# Appendix: Effective charges and diffusivities from the atomic circulation in a two-branch loop

## Model and conventions

Two copper branches join the same nodes $a$ and $b$. Branch 1 is uncapped and branch 2 is capped with cobalt. Branch $i$ has length $L_i$, uniform cross-section $A_i$ and uniform resistivity. The cap enters the model by giving each branch its own diffusivity $D_i$ and effective charge number $Z_i^*$, both effective values for the whole cross-section.

The premises are as follows.

- Transport is one-dimensional and linear in the driving force, with $D_i$ and $Z_i^*$ independent of stress.
- The temperature $T$ and the atomic volume $\Omega$ are the same throughout the loop.
- The contacts pass electrons and block atoms, and no voids or extrusions form.
- Atoms pass freely between the branches at the nodes, where the stress is continuous.

In both branches $x$ runs from $a$ to $b$. The electric potential $\varphi$ rises by $V=\varphi_b-\varphi_a>0$, so electrons flow from $a$ to $b$. With $e>0$ the elementary charge and $Z_i=-Z_i^*$, the force on an atom is $Z_ie\,d\varphi/dx$, and a positive $Z_i$ drives atoms along the electron flow. The hydrostatic stress $\sigma$ is positive in tension and contributes $-\Omega\sigma$ to the chemical potential. With the atomic density $1/\Omega$ and the Einstein mobility $D_i/kT$, where $k$ is Boltzmann's constant, the number of atoms crossing a section per unit time is

$$N_i=A_iM_i\left(Z_ie\frac{d\varphi}{dx}+\Omega\frac{d\sigma}{dx}\right),\qquad M_i=\frac{D_i}{\Omega kT}.\tag{1}$$

## The forward problem

Define the atomic conductance $G_i=A_iM_i/L_i$. If the stress is uniform when the voltage is switched on, the initial currents at the midpoints of the branches are

$$P_i=G_iZ_ieV.\tag{2}$$

In the steady state atoms accumulate nowhere. Each $N_i$ is then independent of $x$, and conservation at the nodes requires $N_1=-N_2\equiv N$. A positive circulation $N$ runs from $a$ to $b$ in branch 1 and returns through branch 2. Integrating Eq. (1) along each branch, with the stress difference $S=\sigma_a-\sigma_b$, gives

$$N=G_1(Z_1eV-\Omega S),\qquad -N=G_2(Z_2eV-\Omega S).\tag{3}$$

Dividing each equation by its conductance and subtracting eliminates $S$, while adding the equations as they stand eliminates $N$:

$$N=\frac{eV\,(Z_1-Z_2)}{L_1/(A_1M_1)+L_2/(A_2M_2)},\tag{4}$$

$$S=\frac{eV}{\Omega}\bar Z,\qquad \bar Z=\frac{G_1Z_1+G_2Z_2}{G_1+G_2}.\tag{5}$$

The vanishing of $N$ for equal charges follows from Kirchhoff's voltage law. Divide Eq. (1) by $AM$ and integrate once around the loop, with arc length $\ell$ along the circulation. The stress is single-valued and drops out, leaving

$$N\oint\frac{d\ell}{AM}=e\oint Z\,d\varphi .$$

For uniform $Z$ the right side is $Ze\oint d\varphi=0$, however the resistivities and diffusivities differ.

## The data

The loop is held at $T=$ 600 K and $V=$ 5 mV. Its lengths are $L_1=$ 40 µm and $L_2=$ 60 µm, and its cross-sections are $A_1=$ 10000 nm² and $A_2=$ 10000 nm². The atomic volume is an assumed parameter, $\Omega=$ 0.012 nm³. These quantities are treated as free of error.

The four readings below are made for this exercise, and their errors are taken as independent. Everything inferred from them belongs to the model loop and is no property of real copper or cobalt.

| Reading | Value | Standard error |
|---|---|---|
| Initial current $P_1$ (atoms/s) | 1600 | 80 |
| Initial current $P_2$ (atoms/s) | 60 | 6 |
| Steady circulation $N$ (atoms/s) | 92 | 9 |
| Steady stress difference $S$ (MPa) | 250 | 20 |

The unknowns are $Z_1$, $Z_2$, $D_1$ and $D_2$, together with their standard errors.

## Inversion

Inserting Eq. (2) into Eq. (3) separates the conductances:

$$G_1=\frac{P_1-N}{\Omega S},\qquad G_2=\frac{P_2+N}{\Omega S}.$$

Since $D_i=G_i\Omega kTL_i/A_i$, the atomic volume cancels from the diffusivities:

$$D_1=\frac{kTL_1}{A_1}\,\frac{P_1-N}{S},\qquad D_2=\frac{kTL_2}{A_2}\,\frac{P_2+N}{S}.\tag{6}$$

Equation (5) gives $\bar Z=\Omega S/(eV)=$ 3.74, and Eq. (2) then yields

$$Z_1=\bar Z\,\frac{P_1}{P_1-N},\qquad Z_2=\bar Z\,\frac{P_2}{P_2+N}.\tag{7}$$

Their difference is

$$\Delta Z=Z_1-Z_2=\bar Z\,\frac{N\,(P_1+P_2)}{(P_1-N)(P_2+N)}.\tag{8}$$

Each step is reversible. For positive $P_1$, $P_2$ and $S$, a solution with positive diffusivities therefore exists if and only if $-P_2<N<P_1$, and it is unique. The data satisfy this condition. Within this interval $\Delta Z$ has the sign of $N$, whose reading lies 10.2 standard errors above zero.

## Propagation of errors

Let $y_j$ be the four readings and $r_j$ their relative standard errors. To first order in the errors, an inferred quantity $f$ changes by

$$\frac{\delta f}{f}=\sum_j s_{fj}\frac{\delta y_j}{y_j},\qquad s_{fj}=\frac{\partial\ln f}{\partial\ln y_j}.$$

Multiply two such expansions and average. Independence removes the cross terms, so the relative covariance of $f$ and $g$ and the relative standard error of $f$ are

$$C_{fg}=\sum_j s_{fj}\,s_{gj}\,r_j^2,\qquad r_f=\sqrt{C_{ff}}.\tag{9}$$

The sensitivities depend on three ratios,

$$p=\frac{N}{P_1-N},\qquad q=\frac{N}{P_2+N},\qquad w=\frac{P_1}{P_1+P_2},$$

which here are $p=$ 0.0610, $q=$ 0.605 and $w=$ 0.964. Logarithmic differentiation of Eqs. (6)–(8) gives the following $s_{fj}$.

| $f$ | $P_1$ | $P_2$ | $N$ | $S$ |
|---|---|---|---|---|
| $Z_1$ | $-p$ | $0$ | $p$ | $1$ |
| $Z_2$ | $0$ | $q$ | $-q$ | $1$ |
| $D_1$ | $1+p$ | $0$ | $-p$ | $-1$ |
| $D_2$ | $0$ | $1-q$ | $q$ | $-1$ |
| $\Delta Z$ | $w-1-p$ | $q-w$ | $1+p-q$ | $1$ |

The row for a ratio is the difference of the rows of its numerator and denominator. Equations (6)–(9) then give the solution.

| Quantity | Value | Relative standard error (%) |
|---|---|---|
| $Z_1$ | 3.97 | 8.0 |
| $Z_2$ | 1.48 | 11.6 |
| $D_1$ (m²/s) | 2.00 × 10⁻¹⁶ | 9.6 |
| $D_2$ (m²/s) | 3.02 × 10⁻¹⁷ | 10.7 |
| $\Delta Z$ | 2.50 | 9.8 |
| $Z_1/Z_2$ | 2.69 | 8.9 |
| $D_1/D_2$ | 6.61 | 9.3 |

The stress reading supplies 99.3 % of the variance of $Z_1$, and it cancels from both ratios. Because it enters both charges with the same sign, their errors are correlated:

$$C_{Z_1Z_2}=r_S^2-pq\,r_N^2 .$$

The correlation coefficient $C_{Z_1Z_2}/(r_{Z_1}r_{Z_2})$ is 0.65. The variance of the difference is

$$\operatorname{var}\Delta Z=Z_1^2r_{Z_1}^2+Z_2^2r_{Z_2}^2-2Z_1Z_2\,C_{Z_1Z_2},$$

which gives $\Delta Z=$ 2.50 ± 0.25, in agreement with the table. Omitting the covariance would give the larger error 0.36.

Scale errors follow directly from Eqs. (6) and (7). A calibration factor common to the three currents leaves both charges unchanged and multiplies both diffusivities. A different assumed $\Omega$ rescales both charges in proportion and leaves the diffusivities unchanged.

## Consequences

The circulation reading is needed to separate the charges. With $P_1$, $P_2$ and $S$ fixed, every $N$ between $-P_2$ and $P_1$ gives a parameter set that reproduces those three readings. One member of this family is $N=0$, with $Z_1=Z_2=\bar Z$. Imposing equal charges would thus fit the three readings while multiplying the inferred $D_1$ by $1+p=$ 1.06 and the inferred $D_2$ by $1-q=$ 0.395.

The solution has $Z_2<\bar Z<Z_1$. By Eq. (3), the stress gradient in the capped branch outweighs the electron wind, and atoms there move against the electron flow. Since $N>P_2$, this reversed steady current is larger than the forward current that the branch carried at switch-on.

The circulation $N$ is varied in the plot of the two charges from Eq. (7), with $P_1=$ 1600 atoms/s, $P_2=$ 60 atoms/s and $\bar Z=$ 3.74 held fixed. The curves cross at $N=0$, and the reading $N=$ 92 atoms/s selects $Z_1=$ 3.97 and $Z_2=$ 1.48. Because $P_1$ is much larger than $P_2$, $Z_1$ stays near $\bar Z$ over the range shown while $Z_2$ falls steeply, so the circulation reading mainly determines the charge of the capped branch.

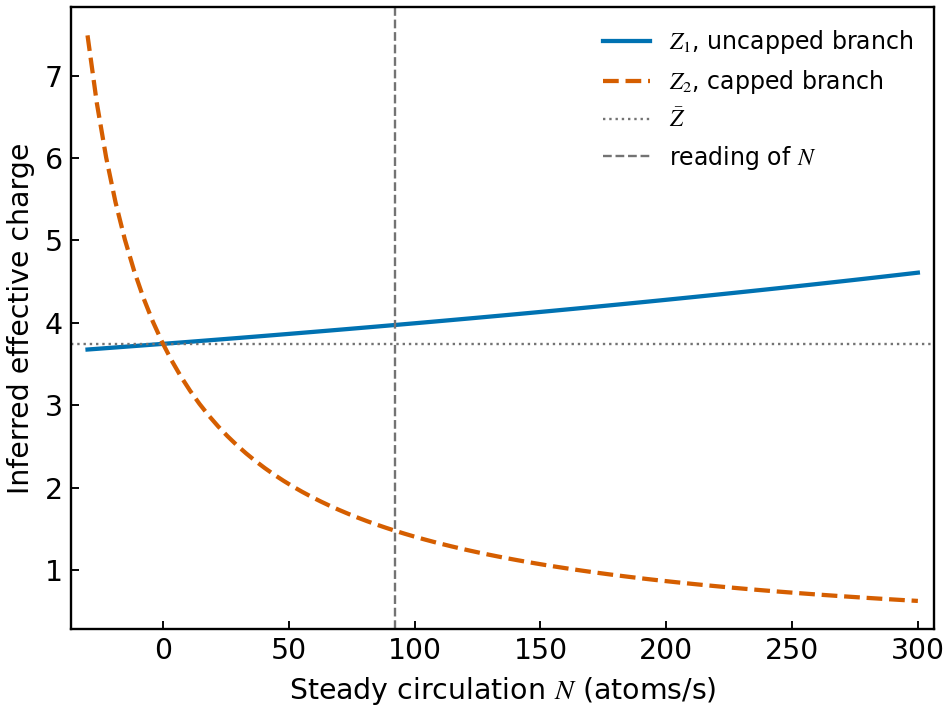

The solution also predicts a further reading. An isolated branch with blocking ends carries no steady atomic current, so under the same voltage it develops the stress difference $S_i=Z_ieV/\Omega$. By Eq. (7),

$$S_1=(1+p)\,S,\qquad S_2=(1-q)\,S,$$

both independent of the assumed $\Omega$. The values are $S_1=$ 265 ± 21 MPa and $S_2=$ 99 ± 11 MPa, whereas equal charges would give $S_1=S_2=S$. The uncapped branch departs from the loop value by 15 MPa, less than the standard error of the stress reading. The capped branch departs by 151 MPa, more than seven times that error, and so provides the more sensitive independent test of unequal charges.